# Sheet resistance and peak infrared absorption of a thin silicide, inferred from two readings

## Data and unknowns

I have two readings for a CoSi$_2$ film of thickness $d$ = 3 nm on silicon, lit from vacuum at normal incidence at the wavelength $\lambda$ = 30 µm. They are made for this exercise and rounded as data are, so what I infer describes the model film.

| Quantity | Reading | Standard deviation $s$ |
|---|---|---|
| Reflectance $R$ | 0.555 | 0.002 |
| Transmittance $T$ into the silicon | 0.222 | 0.002 |

I take the two errors as independent, with zero mean. The absorptance is $A=1-R-T$ = 0.223, with standard deviation $\sigma_A=\sqrt2\,s$ = 0.0028.

I want the sheet resistance $R_s$ of the film and the index $n$ of the substrate. From them I want the largest absorptance that a thin resistive film can reach on this substrate, and the side of that maximum on which my film lies.

## Forward model

My premises are these. All media are nonmagnetic, and fields vary as $e^{-i\omega t}$. The silicon is transparent and semi-infinite, with real $n>1$. The film is much thinner than its skin depth and the wavelength, so I treat it as a sheet carrying the current $E/R_s$ per unit width, with $R_s$ real and positive.

With $Z_0=\mu_0c$ = 376.7 Ω, I define

$$y=\frac{Z_0}{R_s},\qquad D=1+n+y .$$

Let $r$ and $t$ be the reflected and transmitted electric amplitudes for unit incident amplitude. The electric field is continuous across the sheet, and the magnetic field jumps by the sheet current:

$$1+r=t,\qquad (1-r)-nt=yt .$$

Hence $t=2/D$ and $r=2/D-1$. The transmitted power fraction is $n|t|^2$. The Joule heat per area, $|tE_0|^2/2R_s$, divided by the incident flux $|E_0|^2/2Z_0$, is $y|t|^2$. Thus

$$R=\left(1-\frac2D\right)^2,\qquad T=\frac{4n}{D^2},\qquad A=\frac{4y}{(1+n+y)^2}, \tag{1}$$

and the three add to 1. With $u=y/(1+n)$ the absorptance becomes

$$A=\frac1{1+n}\left[1-\left(\frac{1-u}{1+u}\right)^2\right]. \tag{2}$$

The subtracted square vanishes at $u=1$ and is positive elsewhere, so

$$A_{\max}=\frac1{1+n}\quad\text{at}\quad y=1+n,\quad\text{that is,}\quad R_s^{*}=\frac{Z_0}{1+n}. \tag{3}$$

## Inversion

Since $D>2$, the reflectance gives $\sqrt R=1-2/D$ with no ambiguity of sign. I write

$$G=\frac{D^2}{4}=\frac1{(1-\sqrt R)^2},$$

and the other two relations in (1) give a unique solution:

$$n=GT,\qquad y=G\,(1-R-T). \tag{4}$$

The readings yield $G$ = 15.38, $n$ = 3.414 and $y$ = 3.429.

## How the errors carry through

I work to first order in the errors. The factor $G$ depends on $R$ through

$$\frac{dG}{G}=\frac{dR}{\sqrt R\,(1-\sqrt R)}=\frac{2G}{D-2}\,dR .$$

Differentiating (4) then gives

$$dn=G\,(a\,dR+dT),\qquad dy=G\,(b\,dR-dT), \tag{5}$$

$$a=\frac{2n}{D-2},\qquad b=\frac{2y}{D-2}-1=\frac{1+y-n}{D-2}.$$

Here $a$ = 1.17 and $b$ = 0.174. Independent errors add in quadrature:

$$\sigma_n=Gs\sqrt{1+a^2},\qquad \sigma_y=Gs\sqrt{1+b^2},\qquad \operatorname{cov}(n,y)=G^2s^2(ab-1).$$

Because $b^2<1$, the transmittance supplies the larger part of the variance of $y$. An error in $T$ moves $n$ and $y$ in opposite directions, and their correlation coefficient is −0.51. With $\sigma_{R_s}/R_s=\sigma_y/y$ I obtain

- $n$ = 3.41 ± 0.05,
- $R_s$ = 109.9 ± 1.0 Ω.

For an independent value of the index I take the permittivity of silicon at this wavelength to equal its static dielectric constant, 11.7 (compiled value, Ioffe Institute). That gives $n_0$ = 3.42, within one standard deviation of the inferred $n$.

By (3), the errors of $A_{\max}$ and $R_s^*$ are $\sigma_n/(1+n)^2$ and $Z_0\sigma_n/(1+n)^2$, so

- $A_{\max}$ = 0.2266 ± 0.0024,
- $R_s^*$ = 85.4 ± 0.9 Ω.

To place the film relative to the maximum I need $u$, whose error has to include the correlation. Inserting (5) in $du=(dy-u\,dn)/(1+n)$ gives

$$\sigma_u=\frac{Gs}{1+n}\sqrt{(b-ua)^2+(1+u)^2}.$$

The result is $u$ = 0.777 ± 0.013, more than ten standard deviations below 1. The film is on the resistive side of the maximum, and it absorbs 98.4 % of $A_{\max}$.

## What the absorptance gives by itself

Suppose I keep $A$, discard the separate values of $R$ and $T$, and fix the index at $n_0$. Solving (2) gives two roots,

$$u_\pm=\frac{1\pm w}{1\mp w},\qquad w=\sqrt{1-(1+n_0)A}, \tag{6}$$

with $u_+u_-=1$. Here $w$ = 0.119, and the candidates are $R_s$ = 108 Ω for $u_-$ and 67.1 Ω for $u_+$. They absorb equally. By (1) they reflect 0.558 and 0.641, so the reflectance reading selects the first.

On either branch the error follows from the logarithmic derivative of (1) at fixed index:

$$\frac{dA}{A}=\frac{1-u}{1+u}\,\frac{dy}{y},\qquad\text{so}\qquad \frac{\sigma_{R_s}}{R_s}=\frac{\sigma_A}{wA}.$$

This is 11 %, against 0.91 % from (4). The linear estimate diverges as $w\to0$. There I return to (6), which reads $|\ln u|=2\operatorname{artanh}w$. For a small deficit $\Delta A$ below the peak it gives

$$|\ln u|\simeq2\sqrt{(1+n_0)\,\Delta A},$$

so at the maximum the uncertainty of $R_s$ scales as the square root of the uncertainty of $A$.

My reading lies 1.1 standard deviations below the peak value $1/(1+n_0)$. The band $A\pm2\sigma_A$ therefore contains the peak, and the two branches join in one interval. Its ends follow from (6) with $A-2\sigma_A$ in place of $A$: $R_s$ runs from 57.0 to 127 Ω.

The absorptance from (1), with the index fixed at $n_0$ = 3.42, is plotted against $R_s$ on a logarithmic axis, where it is symmetric about its maximum. The line of my reading cuts the curve twice, at 67.1 Ω and 108 Ω. The upper edge of the band $A\pm2\sigma_A$ passes above the peak, and the top of the curve is so flat that it stays above the lower edge from 57.0 to 127 Ω.

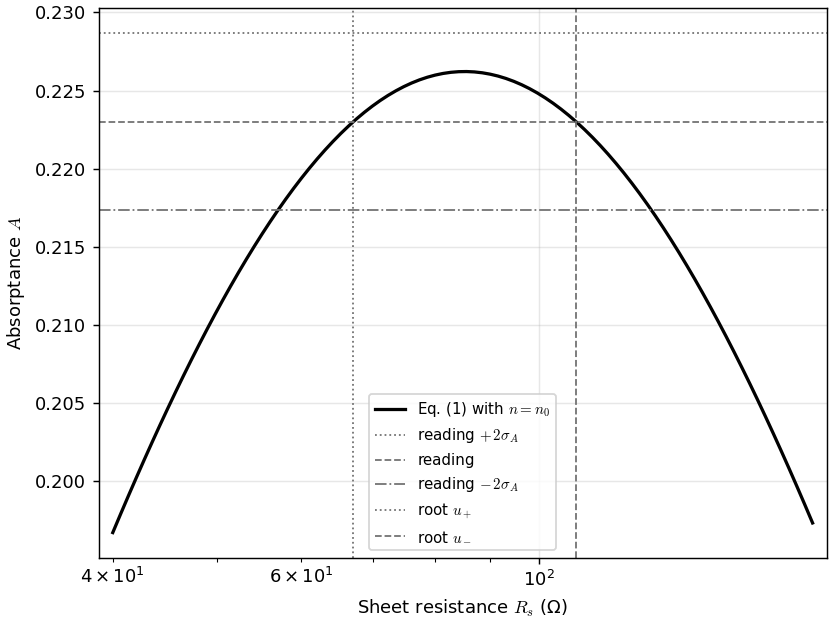

## Testing the premises on the solution

**Thickness.** For a uniform film the inferred resistivity is $\rho=R_sd$ = 3.30 × 10⁻⁷ Ω m. The skin depth $\delta=\sqrt{2\rho/\mu_0\omega}$, with $\omega=2\pi c/\lambda$, is 91.4 nm, so $d/\delta$ = 0.033.

To find the effect of the finite thickness I replace the sheet by a slab with local conductivity $1/\rho$ and an assumed background permittivity of 1. With $k_0=2\pi/\lambda$, its index $N$ obeys $N^2=1+iy/(k_0d)$, and its phase thickness is $\varphi=Nk_0d$. Carrying the fields from the silicon back to the front face gives

$$1+r=t\left(\cos\varphi-\frac{in}{N}\sin\varphi\right),\qquad 1-r=t\,(n\cos\varphi-iN\sin\varphi).$$

At the inferred parameters, these equations give $R$ and $T$ that each differ from (1) by less than a thousandth of $s$.

**Real sheet resistance.** For a Drude sheet with relaxation time $\tau$, the conductance is proportional to $1/(1-iq)$, where $q=\omega\tau$. I keep $y$ for the real part of the normalised conductance, so that $D$ becomes $\tilde D=1+n+y+iqy$. The boundary conditions now give

$$\sqrt R=\frac{|\tilde D-2|}{|\tilde D|},\qquad T=\frac{4n}{|\tilde D|^2},\qquad A=\frac{4y}{|\tilde D|^2}.$$

Applied to such data, (4) returns $fn$ and $fy$, with the common factor

$$f=\frac{4}{\left(|\tilde D|-|\tilde D-2|\right)^2}\ge1,$$

where the bound is the triangle inequality. The ratio $y/n=A/T$ is thus unbiased by the reactive part.

For an assumed $\tau$ = 2 fs, $q$ is 0.126, and at the inferred $n$ and $y$ the bias $f-1$ is 0.40 %. This is smaller than the relative standard deviation of either parameter.

The direct-current sheet resistance of the Drude sheet is $Z_0/[y(1+q^2)]$, so the value inferred from (4) exceeds it by the factor $(1+q^2)/f$. In this model the excess is 1.2 %, larger than the statistical error of $R_s$. I would therefore divide the inferred $R_s$ by that factor before comparing it with a direct-current reading on the model film.